When two hydrogen atoms share one electron, each atom's level splits into an even and an odd state, and stronger coupling drives the two apart. Now replace each atom by a model chain of four identical sites, with site energy $\varepsilon$ and coupling $\tau>0$ between neighbours. Join the chains by a coupling $\tau_J$.

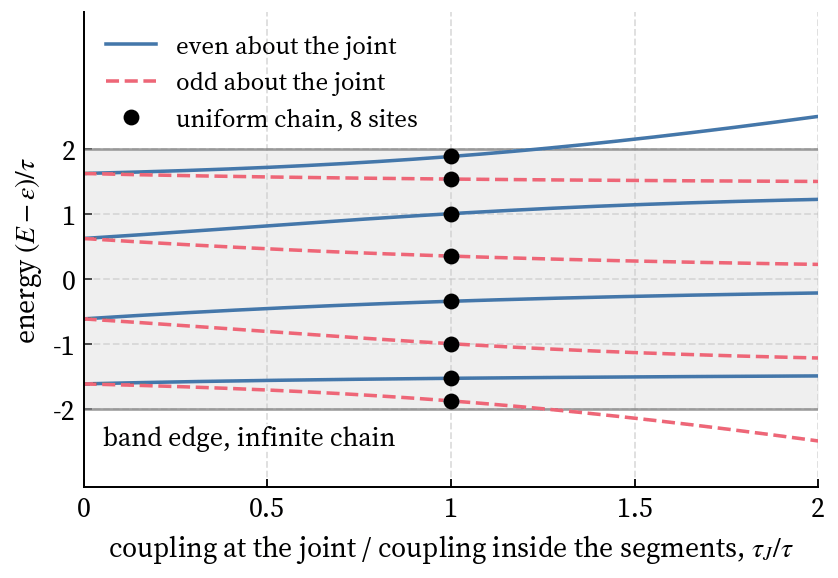

The splitting carries over: every level at the left edge opens into a blue and a red branch. With positive coupling, the even one lies higher, the reverse of hydrogen. What changes is how far the branches go. Most flatten inside the grey band, but the top blue one climbs out of it. Find the $\tau_J/\tau$ at which it leaves.

Inside a chain, $(E-\varepsilon)/\tau$ times a site's amplitude equals the sum of its neighbours' amplitudes. At the upper band edge this factor is 2, so each amplitude is the average of its neighbours: a straight line, 1, 2, 3, 4, rising towards the joint. The even state has another 4 across the joint, so the last site requires

$$2\cdot4=3+4\,\frac{\tau_J}{\tau}.$$

Solve this and compare it with your reading. Beyond that coupling, the line bends upwards and the amplitude piles up at the joint. The state above the band exists because the strong joint holds it there.